Dear colleague,

Under the premises below, a Schottky contact whose barrier varies over its area with a Gaussian distribution carries the current of a uniform diode whose barrier depends on temperature, as does its ideality factor if the variance of the distribution changes with bias. I derive both dependences here, show how the parameters of the distribution follow from your current–voltage curves, and finish with a model of Ni on GaN.

## Premises and definitions

The semiconductor is n-type and non-degenerate. The voltage $V$ is the drop across the junction, positive when the metal is positive. The current density $J$ is the current divided by the whole contact area, positive in the forward direction. A barrier $\phi$ is the energy from the Fermi level of the metal up to the top of the conduction-band barrier, divided by the elementary charge $q>0$. Barriers are thus in volts, and I write $V_T=kT/q$ for the thermal voltage at temperature $T$, with $k$ Boltzmann's constant. The results hold under four premises.

**1. Thermionic emission.** An element of area with barrier $\phi$ carries the current density

$$j=A^*T^2e^{-\phi/V_T}\left(e^{V/V_T}-1\right). \tag{1}$$

The Richardson constant $A^*=4\pi qm^*k^2/h^3$, with $m^*$ the electron effective mass and $h$ Planck's constant, is the same for all elements. The barrier in (1) is the one present at the applied bias.

**2. Parallel conduction.** All elements have the same $V$ and $T$, with no series resistance. The current of each is fixed by its own barrier, and the currents add.

**3. Gaussian distribution.** The fraction of the area with a barrier between $\phi$ and $\phi+d\phi$ is $P(\phi)\,d\phi$, where $P$ is the continuous density

$$P(\phi)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(\phi-\phi_m)^2}{2s^2}\right]. \tag{2}$$

The mean $\phi_m$ and the standard deviation $s$ are both in volts.

**4. Linear bias dependence.** The distribution stays Gaussian under bias, and its mean and variance follow

$$\phi_m=\phi_{m0}+r_2V,\qquad s^2=s_0^2+r_3V, \tag{3}$$

over a range of bias in which $s^2>0$. The coefficient $r_2$ is a pure number and $r_3$ is in volts. With these signs, $r_2>0$ means that forward bias raises the mean, and $r_3<0$ means that it narrows the distribution. The parameters $\phi_{m0}$, $s_0$, $r_2$, $r_3$ and $A^*$ do not depend on temperature.

Two definitions connect these premises to your data. The apparent barrier $\phi_{\mathrm{app}}(V,T)$ is the barrier of a uniform contact that would carry the same current at the same bias and temperature:

$$J=A^*T^2e^{-\phi_{\mathrm{app}}/V_T}\left(e^{V/V_T}-1\right). \tag{4}$$

The ideality factor $n$ is defined by the logarithmic slope of a reduced current density $\tilde J$:

$$\tilde J=\frac{J}{1-e^{-V/V_T}},\qquad \frac1n=V_T\left(\frac{\partial\ln\tilde J}{\partial V}\right)_T. \tag{5}$$

At $V=0$ the reduced current is given its limiting value. For a uniform barrier that does not move with bias, (1) makes $\tilde J$ proportional to $e^{V/V_T}$, so that (5) gives $n=1$ at any bias.

## The apparent barrier

By premise 2, the total current density is the average of (1) over the area, $J=\int P\,j\,d\phi$. The factors $A^*T^2$ and $e^{V/V_T}-1$ are common to all elements and come out of the integral. Comparing with (4) and cancelling them leaves

$$e^{-\phi_{\mathrm{app}}/V_T}=\int_{-\infty}^{\infty}P(\phi)\,e^{-\phi/V_T}\,d\phi. \tag{6}$$

The integral is taken at fixed bias, so $\phi_m$ and $s$ are constants in it. Put $u=\phi-\phi_m$. The exponent of the integrand, with its sign reversed, is then $u^2/2s^2+u/V_T+\phi_m/V_T$. Adding and subtracting $s^2/2V_T^2$ completes the square:

$$\frac{u^2}{2s^2}+\frac{u}{V_T}+\frac{\phi_m}{V_T}=\frac{(u+s^2/V_T)^2}{2s^2}+\frac{1}{V_T}\left(\phi_m-\frac{s^2}{2V_T}\right). \tag{7}$$

The last term does not contain $u$, and its exponential comes out of the integral. What remains is a Gaussian of standard deviation $s$, centred at $u=-s^2/V_T$ and carrying the prefactor of (2), so it integrates to one. Taking the logarithm of (6) now gives the first result:

$$\boxed{\phi_{\mathrm{app}}=\phi_m-\frac{s^2}{2V_T}=\phi_m-\frac{qs^2}{2kT}} \tag{8}$$

No expansion in $s/V_T$ was made, so (8) also holds when the spread exceeds the thermal voltage. The apparent barrier lies below the mean, and the difference grows as $1/T$ on cooling. Equivalently, the contact carries $\exp(s^2/2V_T^2)$ times the current of a uniform contact with barrier $\phi_m$.

## Which elements carry the current

The fraction of the current that crosses barriers between $\phi$ and $\phi+d\phi$ is $w(\phi)\,d\phi$, where $w$ is the integrand of (6) divided by the integral. By (7),

$$w(\phi)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(\phi-\phi_w)^2}{2s^2}\right],\qquad \phi_w=\phi_m-\frac{s^2}{V_T}. \tag{9}$$

The current is therefore distributed with the same width as the area, but about a lower centre $\phi_w$. This centre is displaced twice as far from the mean as the apparent barrier, which lies midway between $\phi_w$ and $\phi_m$.

Since $w$ is symmetric about $\phi_w$, half of the current crosses barriers lower than $\phi_w$. Let $\Phi(y)=\tfrac12\operatorname{erfc}(-y/\sqrt2)$ be the cumulative standard normal distribution. Integrating (2) up to $\phi_w$ gives the share of the area that carries this half:

$$a_{1/2}=\Phi\left(\frac{\phi_w-\phi_m}{s}\right)=\Phi\left(-\frac{s}{V_T}\right). \tag{10}$$

As $\Phi$ is an increasing function, cooling concentrates the current into a smaller part of the contact.

## The ideality factor

Equation (8) holds at each bias with the mean and variance belonging to that bias. Inserting (3) and collecting the terms in $V$ gives

$$\phi_{\mathrm{app}}=\phi_{\mathrm{app},0}+\left(r_2-\frac{r_3}{2V_T}\right)V,\qquad \phi_{\mathrm{app},0}=\phi_{m0}-\frac{s_0^2}{2V_T}. \tag{11}$$

The identity $e^{V/V_T}-1=e^{V/V_T}(1-e^{-V/V_T})$ turns (4) into

$$\ln\tilde J=\ln(A^*T^2)+\frac{V-\phi_{\mathrm{app}}}{V_T}.$$

Differentiating at fixed temperature, as (5) prescribes, gives $1/n=1-\partial\phi_{\mathrm{app}}/\partial V$. The derivative is the bracket in (11), and the second result follows:

$$\boxed{\frac1n=1-r_2+\frac{r_3}{2V_T}=1-r_2+\frac{qr_3}{2kT}} \tag{12}$$

The right side does not contain $V$, because both the mean and the variance are linear in it. Thus $\ln\tilde J$ is a straight line in $V$, and the whole characteristic is

$$J=J_s\,e^{V/(nV_T)}\left(1-e^{-V/V_T}\right),\qquad J_s=A^*T^2e^{-\phi_{\mathrm{app},0}/V_T}. \tag{13}$$

If $r_2=r_3=0$, then $n=1$ however wide the distribution is: under these premises a spread of barriers lowers the apparent barrier, while a departure of $n$ from one requires the distribution to change with bias. A shift of the mean contributes a constant to $1/n$, and a change of the variance contributes a term proportional to $1/T$. For $r_2\ge0$ and $r_3<0$, the ideality factor exceeds one and rises on cooling, at those temperatures for which the right side of (12) is positive.

A second route to (12) shows where the sign of the variance term comes from. Suppose in addition that the elements keep their order in barrier height as the bias changes. Each then keeps its value of $z=(\phi-\phi_m)/s$, and its barrier is $\phi_m(V)+z\,s(V)$. From (3), $ds/dV=r_3/2s$, so definition (5) applied to this element gives the local ideality factor

$$\frac{1}{n_z}=1-\frac{\partial\phi}{\partial V}=1-r_2-\frac{z\,r_3}{2s}.$$

The distribution of area over $z$ is the standard normal one and does not depend on bias. The logarithmic derivative of a sum of currents is the average of their logarithmic derivatives, weighted by the currents, so $1/n$ is the average of $1/n_z$ with the weight $w$. By (9) the weighted mean of $z$ is $-s/V_T$, and substituting it for $z$ reproduces (12). For $r_3<0$ the low barriers, those with $z<0$, rise faster with bias than the mean does. Cooling moves the current onto these elements and so lowers $1/n$.

## Reading the parameters from your curves

At each temperature, plot $\ln\tilde J$ against $V$. By (13) the slope is $1/(nV_T)$ and the intercept is $\ln J_s$, from which $\phi_{\mathrm{app},0}=V_T\ln(A^*T^2/J_s)$. If you use $\ln J$ instead, (13) gives

$$V_T\frac{\partial\ln J}{\partial V}=\frac1n+\frac{1}{e^{V/V_T}-1},$$

and the last term has to be subtracted to obtain $1/n$.

Next introduce the variable $x=q/(2kT)$. Equations (11) and (12) become two straight lines:

$$\phi_{\mathrm{app},0}=\phi_{m0}-s_0^2\,x,\qquad \frac1n-1=-r_2+r_3\,x. \tag{14}$$

The first has intercept $\phi_{m0}$ and slope $-s_0^2$; the second has intercept $-r_2$ and slope $r_3$. With $A^*$ known, curves at two temperatures determine all four parameters, and each further temperature tests the premises.

For $r_3\ne0$, solving the second line for $x$ and inserting it in the first gives

$$\phi_{\mathrm{app},0}=\phi_{m0}-\frac{s_0^2}{r_3}\left(\frac1n-1+r_2\right). \tag{15}$$

Points taken on one contact at different temperatures therefore lie on a straight line when the apparent barrier is plotted against $1/n$. Its extrapolation to $n=1$ is $\phi_{m0}-r_2s_0^2/r_3$, which lies above the mean barrier when $r_2>0$ and $r_3<0$.

For a Richardson plot, put $b=1/V_T$ and combine (11) with (13):

$$\ln\frac{J_s}{T^2}=\ln A^*-\phi_{m0}\,b+\frac{s_0^2b^2}{2}. \tag{16}$$

This is a parabola in $b$. Its slope is $-(\phi_{m0}-s_0^2b)$, and its tangent at $b$ meets the axis $b=0$ at $\ln A^*-s_0^2b^2/2$. If you read that tangent as the Richardson line of a uniform contact, you obtain the activation barrier and Richardson constant

$$\phi_{\mathrm{act}}=\phi_{m0}-\frac{s_0^2}{V_T},\qquad A_{\mathrm{app}}=A^*\exp\left(-\frac{s_0^2}{2V_T^2}\right). \tag{17}$$

By (9), the activation barrier is the zero-bias value of $\phi_w$. It is lower than $\phi_{\mathrm{app},0}$ by $s_0^2/2V_T$, although both come from the same values of $J_s$.

## The share of the Gaussian tails

In (6) I applied the emission law to every real $\phi$. The fraction of the resulting current that comes from barriers outside a window $\phi_1<\phi<\phi_2$ follows by integrating (9) over the two tails:

$$f=\Phi\left(\frac{\phi_1-\phi_w}{s}\right)+\Phi\left(\frac{\phi_w-\phi_2}{s}\right). \tag{18}$$

For the upper edge I choose the band gap, $\phi_2=E_g/q$. For the lower edge I require an element to keep a band bending of at least $3V_T$. The band bending is $\phi-\xi-V$, where $q\xi$ is the height of the conduction-band edge above the Fermi level in the neutral bulk. With fully ionised donors of density $N_D$, a parabolic band and Boltzmann statistics,

$$\phi_1=V+\xi+3V_T,\qquad \xi=V_T\ln\frac{N_c}{N_D},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}. \tag{19}$$

Now weaken premise 1, and let the elements outside the window carry any current between zero and the value (1). The total then lies between $1-f$ times the current (13) and that current itself. By (4), the apparent barrier exceeds (8) by an amount between zero and

$$\delta(V)=-V_T\ln(1-f). \tag{20}$$

A value of $1/n$ taken from the chord of $\ln\tilde J$ between zero bias and a forward bias $V_1$ changes by the difference of the two barrier shifts, divided by $V_1$. Neither shift is negative, so

$$\left|\Delta\frac1n\right|\le\frac{\max[\delta(0),\delta(V_1)]}{V_1}. \tag{21}$$

## A model of Ni on GaN

Take a Ni contact on n-type GaN between 200 and 400 K, at biases from zero to $V_1=$ 0.4 V. I use two compiled values: the work function of polycrystalline Ni, 5.02 eV (Tran 2019), and the band gap of GaN at room temperature, 3.44 eV (Wing 2021). The model holds both fixed over the temperature range. It sets $q\phi_{m0}$ equal to the work function minus an assumed electron affinity of 4.0 eV, which gives $\phi_{m0}=$ 1.02 V.

The other assumed parameters are $s_0=$ 0.08 V, $r_2=$ 0.02, $r_3=$ −0.004 V, an effective mass of 0.2 free-electron masses, and $N_D=$ 10¹⁶ cm⁻³. All the results below rest on these assumptions and belong to the model, not to a measured contact.

The mass gives $A^*=$ 24.0 A cm⁻² K⁻². The variance stays positive over the bias range, with $s$ falling to 69.3 mV at $V_1$. The donor density is less than a hundredth of $N_c$ even at the lowest temperature, in keeping with the premise of non-degeneracy. Equations (9) to (13) and (18) then give:

| Quantity | 200 K | 300 K | 400 K |
|---|---|---|---|
| $V_T$ (mV) | 17.2 | 25.9 | 34.5 |
| $\phi_{\mathrm{app},0}$ (V) | 0.834 | 0.896 | 0.927 |
| $n$ | 1.157 | 1.108 | 1.085 |
| $J_s$ (A cm⁻²) | 9.1 × 10⁻¹⁶ | 1.9 × 10⁻⁹ | 8.0 × 10⁻⁶ |
| $\phi_w$ at zero bias (V) | 0.649 | 0.772 | 0.834 |
| $a_{1/2}$ at zero bias | 1.7 × 10⁻⁶ | 9.9 × 10⁻⁴ | 0.010 |
| $f$ at $V_1$ | 9.6 × 10⁻⁴ | 5.9 × 10⁻⁴ | 0.0040 |

Among the three temperatures and the two ends of the bias range, the bound (20) is largest at 400 K and $V_1$, where it is 0.14 mV. By (21), the elements outside the window can then change the chord value of $1/n$ by no more than about 3.4 × 10⁻⁴.

Cooling from 400 to 200 K lowers the apparent barrier by 93 mV and raises the ideality factor from 1.085 to 1.157, while the distribution of barriers does not change with temperature. At 200 K, raising the bias from zero to $V_1$ lifts the apparent barrier by 54.4 mV. Of this, 8.0 mV comes from the shift of the mean and 46.4 mV from the narrowing.

The apparent barrier (11) is plotted against temperature at zero bias and at $V_1=$ 0.4 V, together with the activation barrier (17), for $\phi_{m0}=$ 1.02 V, $s_0=$ 0.08 V, $r_2=$ 0.02 and $r_3=$ −0.004 V. All three curves fall further below $\phi_{m0}$ on cooling, and $\phi_{\mathrm{act}}$ always lies twice as far below it as $\phi_{\mathrm{app},0}$ does. The gap between the two apparent barriers equals $(1-1/n)V_1$, so its widening at low temperature shows the rise of the ideality factor.

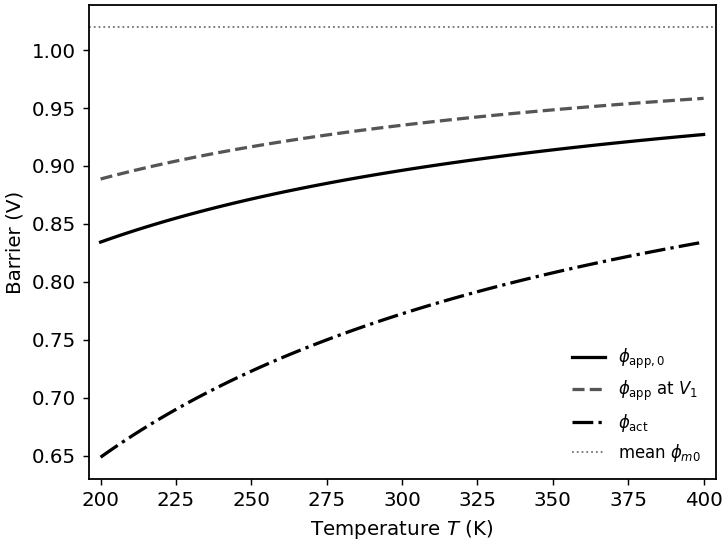

The three ways of plotting the model's data give different barriers. The tangent to the Richardson plot at 300 K gives, by (17), an activation barrier of 0.772 V and an apparent Richardson constant of 0.20 A cm⁻² K⁻², smaller than $A^*$ by a factor of 120. The extrapolation (15) to $n=1$ gives 1.052 V, which is 32 mV above the mean. The first line of (14), drawn through the apparent barriers at 200 and 400 K, returns the mean itself, 1.020 V, and from its slope the standard deviation, 80 mV.